## Response of the Redhead energy to its inputs

A model long-chain alkane layer on the (111) face of a gold contact film is heated at a constant rate $\beta=dT/dt$, and its desorption rate peaks at the temperature $T_p$. The peak is converted into a desorption energy $E$ with a prefactor $\nu$ that the experiment has not measured.

**Question.** The reference evaluation uses $T_p=$ 350 K, $\beta=$ 2 K/s and an assumed prefactor $\nu=$ 10¹⁷ s$^{-1}$. One input is now changed at a time:

- **A.** The assumed $\nu$ is raised tenfold.
- **B.** The assumed $\nu$ is lowered to 10¹³ s$^{-1}$.
- **C.** A more strongly held model alkane peaks at 450 K, with the same $\nu$ and $\beta$.
- **D.** A recalibration shows that the heating rate was 1 K/s. The recorded $T_p$ stands.

In which direction does $E$ move in each case, and by how much?

### The relation behind the prediction

Desorption is taken as first order and without readsorption, with $E$ and $\nu$ independent of coverage and temperature. $E$ is a molar energy and $R$ the gas constant. The coverage $\theta$ then obeys

$$
r=-\frac{d\theta}{dt}=k\theta,\qquad k=\nu e^{-E/RT}.
$$

Differentiating $\ln r=\ln k+\ln\theta$ with respect to time gives

$$
\frac{1}{r}\frac{dr}{dt}=\frac{E\beta}{RT^2}-k .
$$

The first term on the right falls with $T$ and $k$ rises, so the difference changes sign once, from positive to negative. The rate therefore has a single maximum, where

$$
\frac{E\beta}{RT_p^2}=\nu e^{-E/RT_p}.
$$

The Redhead energy is here the $E$ that solves this equation. With $x=E/(RT_p)$ it becomes

$$
x e^{x}=\frac{\nu T_p}{\beta},\qquad\text{or}\qquad x+\ln x=\ln\frac{\nu T_p}{\beta}.
$$

The left side of the second form increases steadily with $x$, so each set of inputs fixes one energy.

At fixed $T_p$ and $\beta$, differentiation gives $(1+1/x)\,dx=d\ln\nu$. Since $dE=RT_p\,dx$,

$$
\boxed{\left(\frac{\partial E}{\partial\ln\nu}\right)_{T_p,\beta}=RT_p\,\frac{x}{1+x}=\frac{E}{1+x}}
$$

The factor $x/(1+x)$ lies below 1 and approaches 1 as $x$ grows. For $x\gg1$ a tenfold error in $\nu$ thus shifts $E$ by nearly $RT_p\ln 10$, or 2.30 $RT_p$. This shift contains $E$ only through the factor close to 1, but it is proportional to $T_p$.

### Prediction by reasoning

**A: $E$ rises.** A larger $\nu$ at unchanged $E$ would raise $k$ at every temperature and move the peak below the recorded $T_p$. A higher barrier must compensate. If $E$ rose by the full $RT_p\ln10$, $k(T_p)$ would return to its old value. The peak condition, however, demands $k(T_p)=E\beta/(RT_p^2)$, which has grown with $E$. The rise therefore stops slightly short of $RT_p\ln10$.

**B: $E$ falls.** The argument of A runs backwards. The shift is set by the logarithm of the ratio of the prefactors, so it is several times the shift of A. As $x$ falls along the way, so does $x/(1+x)$, and the reference slope slightly overstates the size of the drop.

**C: $E$ rises slightly more than in proportion to $T_p$.** In $E=RT_px$ the first factor grows in proportion to $T_p$. The second grows too, but only logarithmically, because $x+\ln x$ contains $\ln T_p$. The shift caused by a tenfold error in $\nu$ must also grow, since its scale is $RT_p$.

**D: $E$ rises.** A slower ramp gives the molecules more time at each temperature. To remain until the same $T_p$ they need a higher barrier. At fixed $T_p$ the inputs $\nu$ and $\beta$ enter only as $\nu/\beta$, so dividing $\beta$ by a factor acts exactly as multiplying $\nu$ by it.

### Prediction by calculation

The reference inputs give $x=$ 40.6 and $E=$ 118.2 kJ/mol. The thermal scale is $RT_p=$ 2.91 kJ/mol, and the factor $x/(1+x)$ is 0.976.

For A and B, the reference slope gives the estimate

$$
\Delta E\approx RT_p\,\frac{x}{1+x}\,\ln\frac{\nu'}{\nu},
$$

where the prime marks the changed input. For D, $\nu'/\nu$ is replaced by $\beta/\beta'$.

For C, the derivative is taken at fixed $\nu$ and $\beta$. Then $(1+1/x)\,dx=d\ln T_p$, and $\ln E=\ln(RT_p)+\ln x$ yields

$$
\left(\frac{\partial\ln E}{\partial\ln T_p}\right)_{\nu,\beta}=1+\frac{1}{1+x}=\frac{x+2}{x+1}.
$$

Holding this exponent at its reference value gives

$$
\Delta E\approx E\left[\left(\frac{T_p'}{T_p}\right)^{(x+2)/(x+1)}-1\right].
$$

The last column of the table comes from solving $x+\ln x=\ln(\nu T_p/\beta)$ anew with the changed input. 

| Change | Estimate of $\Delta E$ (kJ/mol) | Solved $\Delta E$ (kJ/mol) |
|---|---:|---:|
| A: $\nu$ tenfold | 6.540 | 6.544 |
| B: $\nu$ lowered | -26.158 | -26.077 |
| C: $T_p$ raised | 34.681 | 34.679 |
| D: $\beta$ lowered | 1.969 | 1.969 |

All four signs agree with the reasoning. In A the solved shift lies between the slope estimate and the ceiling $RT_p\ln10=$ 6.701 kJ/mol. It exceeds the estimate because $x/(1+x)$ increases during the change. In B the same curvature makes the solved drop smaller than the estimated one.

### What the changes imply together

**A higher peak carries a larger absolute error.** Repeating the tenfold change of $\nu$ at the peak temperature of C shifts $E$ by 8.415 kJ/mol, compared with 6.544 kJ/mol in A. The relative shift behaves differently. From the boxed result,

$$
\left(\frac{\partial\ln E}{\partial\ln\nu}\right)_{T_p,\beta}=\frac{1}{1+x},
$$

and $x$ changes only logarithmically with $T_p$. The tenfold change amounts to 5.54 % of $E$ at the reference peak and 5.51 % at the higher one.

The curve for $T_p=$ 450 K climbs more steeply than the one for $T_p=$ 350 K when $E$ is plotted against the assumed $\nu$ on a logarithmic axis, with $\beta$ held at 2 K/s. Both are nearly straight, so each further factor of ten in $\nu$ adds almost the same energy at a given peak temperature. The vertical lines mark the reference prefactor and the lower one of change B.

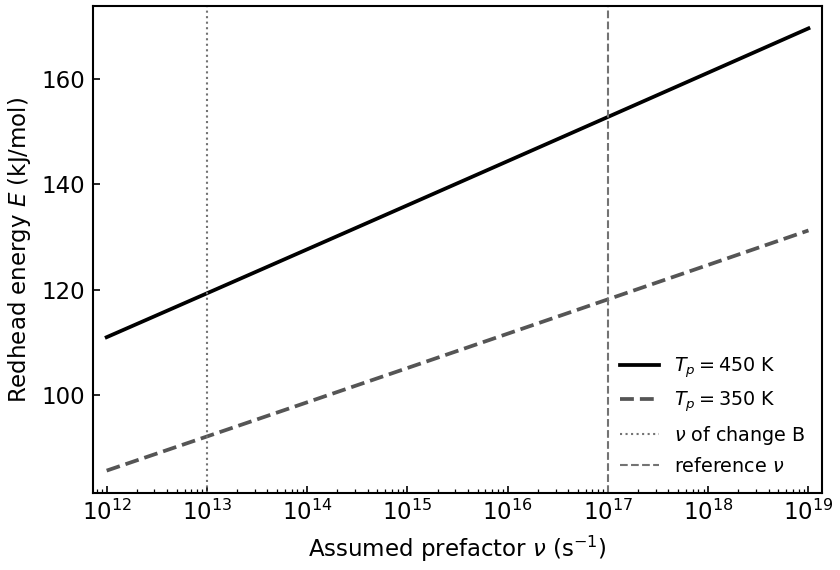

**An error in $\nu$ can be expressed as an error in temperature.** To first order, a misreading $\delta T_p$ changes $E$ by $E\,(x+2)/(x+1)\,\delta T_p/T_p$. Equating this to the shift $E\ln10/(1+x)$ from a tenfold error in $\nu$ gives

$$
\delta T_p=\frac{T_p\ln10}{x+2}.
$$

For the reference inputs this is 18.9 K.

**One peak temperature cannot select the prefactor.** The reference pair $(\nu,E)$ and the pair of change B both satisfy the peak condition at the same $T_p$ and $\beta$. Their energies are 118.2 and 92.09 kJ/mol. An energy obtained from a single peak temperature is therefore defined only together with the $\nu$ used to obtain it.